# Solution key: interband absorption of a Wannier-Stark ladder

**Problem.** A superlattice modulator of the InGaAs/InP kind has period $d$, electron miniband width $\Delta_e$ and hole miniband width $\Delta_h$. A field $F>0$ points along the growth axis. Find the absorption in the smallest pair model whose bright state couples to both sides, and compare it with the ladder of the unlimited superlattice. (20 marks)

**Data.** The light has a wavelength of 1550 nm and the applied field is 10⁵ V/cm. The model parameters are assumed: $d=$ 8 nm, $\Delta_e=$ 60 meV, $\Delta_h=$ 4 meV, and a transition energy of the isolated well $E_0=$ 0.82 eV.

**Premises.** Excitons, broadening and barrier absorption are left out. The photon energy, 0.7999 eV, is below the compiled 300 K gap of InP, 1.35 eV (Wing 2021). Each well has one electron level and one hole level, with nearest-neighbour coupling. $E_0$ does not depend on $F$. The valence states are full and the conduction states empty. In-plane motion is parabolic and separable, and the optical matrix element does not depend on it.

## (a) Reduction to one coordinate (4 marks)

Let $e>0$ be the elementary charge. An electron in well $n_e$ has potential energy $+eFd\,n_e$, and a hole in well $n_h$ has $-eFd\,n_h$. A pair therefore depends on the field through $s=n_e-n_h$ alone.

Light creates electron and hole in the same well, with equal amplitude in every well. The bright state is thus $s=0$ with total pair momentum zero. The minibands $-(\Delta_{e}/2)\cos kd$ and $-(\Delta_{h}/2)\cos kd$ correspond to couplings $-\Delta_e/4$ and $-\Delta_h/4$. At zero total momentum, electron and hole hops both change $s$ by one, and their amplitudes add. With energies measured from $E_0$,

$$a=eFd,\qquad T=\frac{\Delta_e+\Delta_h}{4},\qquad (Hc)_s=a\,s\,c_s-T(c_{s-1}+c_{s+1}).$$

The in-plane joint density of states is constant above each threshold. An eigenstate of energy $E_j$ therefore contributes a step of weight $w_j=|c_0^{(j)}|^2$. In units of the step of weight 1, and with the photon-energy prefactor divided out,

$$A(h\nu)=\sum_j w_j\,\Theta(h\nu-E_0-E_j).$$

Here $T=$ 16.0 meV and, with the field on, $a=$ 80.0 meV.

## (b) The three-state model (5 marks)

Keep $s=-1,0,1$:

$$H=\begin{pmatrix}-a&-T&0\\-T&0&-T\\0&-T&a\end{pmatrix},\qquad \det(E-H)=E\,(E^2-a^2-2T^2).$$

The energies are $0$ and $\pm R$ with $R=\sqrt{a^2+2T^2}$. The outer rows give $c_{\mp1}=-Tc_0/(E\pm a)$, so

$$w=\left[1+\frac{T^2}{(E+a)^2}+\frac{T^2}{(E-a)^2}\right]^{-1}.$$

For $a>0$ this yields

$$w_0=\frac{a^2}{a^2+2T^2},\qquad w_{\pm}=\frac{T^2}{a^2+2T^2},\qquad w_0+w_++w_-=1.$$

As $F\to0$ the central weight vanishes, and the absorption edge is at $E_0-\sqrt2\,T$. As $F\to\infty$ the central weight tends to 1, and the edge is at $E_0$. The model thus has a blue shift of $\sqrt2\,T=$ 22.6 meV.

## (c) The unlimited ladder (5 marks)

Let $s$ run over all integers. The Bessel recurrence $J_{\nu-1}(x)+J_{\nu+1}(x)=(2\nu/x)J_\nu(x)$ shows that $c_s=J_{s-p}(x)$ solves the equation of part (a) for every integer $p$, with

$$E_p=p\,eFd,\qquad x=\frac{2T}{a}=\frac{\Delta_e+\Delta_h}{2eFd}.$$

Since $J_{-p}^2=J_p^2$, the absorption is

$$A(h\nu)=\sum_{p=-\infty}^{\infty}J_p^2(x)\,\Theta(h\nu-E_0-p\,eFd),\qquad \sum_{p=-\infty}^{\infty} J_p^2(x)=1.$$

At $F=0$ the pair energies are $-2T\cos\theta$, with $\theta$ uniformly distributed. For $|h\nu-E_0|<2T$,

$$A=\frac1\pi\arccos\frac{E_0-h\nu}{2T}.$$

The zero-field edge is $E_0-2T$. As $F\to\infty$, $x\to0$ and $J_0^2\to1$, so the edge moves to $E_0$. The blue shift is

$$2T=\frac{\Delta_e+\Delta_h}{2},$$

here 32.0 meV.

**Dependence on $1/F$.** For $h\nu<E_0$, the step $-p$ (with $p=1,2,\dots$) crosses the photon energy at

$$\frac1{F_p}=p\,\frac{ed}{E_0-h\nu}.$$

The crossings are equally spaced in $1/F$. At each one $A$ falls by $J_p^2$ as $1/F$ increases. It is the positions of the jumps that are periodic; their heights depend on $p$. With $E_0-h\nu=$ 20.1 meV:

| $p$ | $1/F_p$ (nm/V) | $A$ just before the jump | $A$ just after the jump |
|---|---|---|---|
| 1 | 398 | 0.394 | 0.0703 |
| 2 | 796 | 0.378 | 0.144 |
| 3 | 1190 | 0.367 | 0.209 |

Between successive jumps in the table $A$ recovers, so the absorption oscillates.

## (d) Numbers and comparison (4 marks)

With the field on, $x=$ 0.400. Since $eFd>E_0-h\nu>0$, all steps with $p<0$ lie below the photon energy and all others above it. Hence $A=[1-J_0^2(x)]/2$ for the ladder and $A=w_-$ for three states. At zero field the lower three-state step also lies below the photon energy, which gives $A=1/2$.

| Quantity | Three states | Ladder |
|---|---|---|
| first outer step, distance from $E_0$ (meV) | 83.1 | 80.0 |
| central weight, field on | 0.926 | 0.922 |
| weight of each first outer step, field on | 0.0370 | 0.0384 |
| $A$ at the photon energy, field off | 1/2 | 0.284 |
| $A$ at the photon energy, field on | 0.0370 | 0.0388 |
| blue shift of the edge (meV) | 22.6 | 32.0 |

In both models the field lowers the absorption at the photon energy.

**What agrees.** The central step is at $E_0$ for every $F>0$, and the weights sum to 1. The moments $M_n=\sum_j w_jE_j^n=(H^n)_{00}$ agree up to $n=3$:

$$M_0=1,\qquad M_1=0,\qquad M_2=2T^2,\qquad M_3=0.$$

The reason is that a path from $s=0$ to $s=\pm2$ and back needs four hops. At high field both central weights are $1-2T^2/a^2$ to order $T^2/a^2$.

**What differs.** The fourth moment is $2a^2T^2+4T^4$ for three states and $2a^2T^2+6T^4$ for the ladder. The three-state blue shift is smaller by the factor $1/\sqrt2$. The outer steps are at $\pm R$ instead of $\pm eFd$. Since $-R$ falls monotonically with $F$, it crosses a given photon energy at most once, and the series of crossings is absent.

The series of crossings from part (c), and its absence for three states, show when the energies of the lower steps are plotted against $1/F$, here for $d=$ 8 nm, $T=$ 16.0 meV and a photon energy 20.1 meV below $E_0$. The ladder steps $p=-1,-2,-3$ rise through the photon energy one after another, at equal intervals of $1/F$. The lower three-state step levels off towards $-\sqrt2\,T$ and stays below the photon energy throughout.

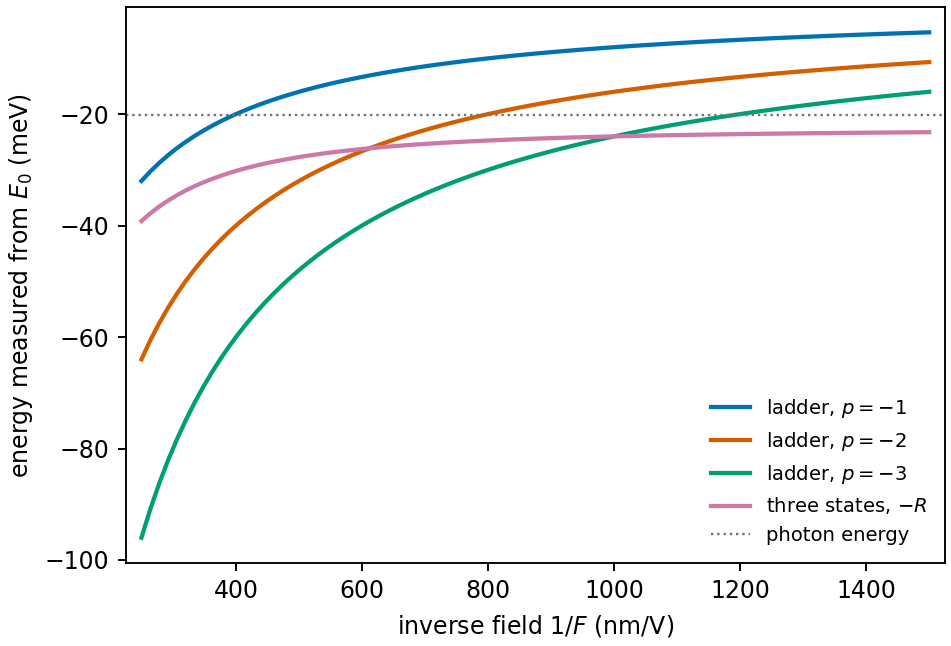

## (e) Why no finite chain has exactly the ladder spectrum (2 marks)

For the states $-m\le s\le m$ with $m\ge1$, the trace of $H^2$ gives

$$\sum_jE_j^2=a^2\sum_{s=-m}^{m}s^2+4mT^2.$$

The energies $pa$ with $-m\le p\le m$ would give the first term alone. For $T\ne0$, no such finite chain therefore has the ladder energies $-ma,\dots,ma$ as its spectrum. The unlimited chain of part (c) has the spacing $eFd$ at every $F>0$.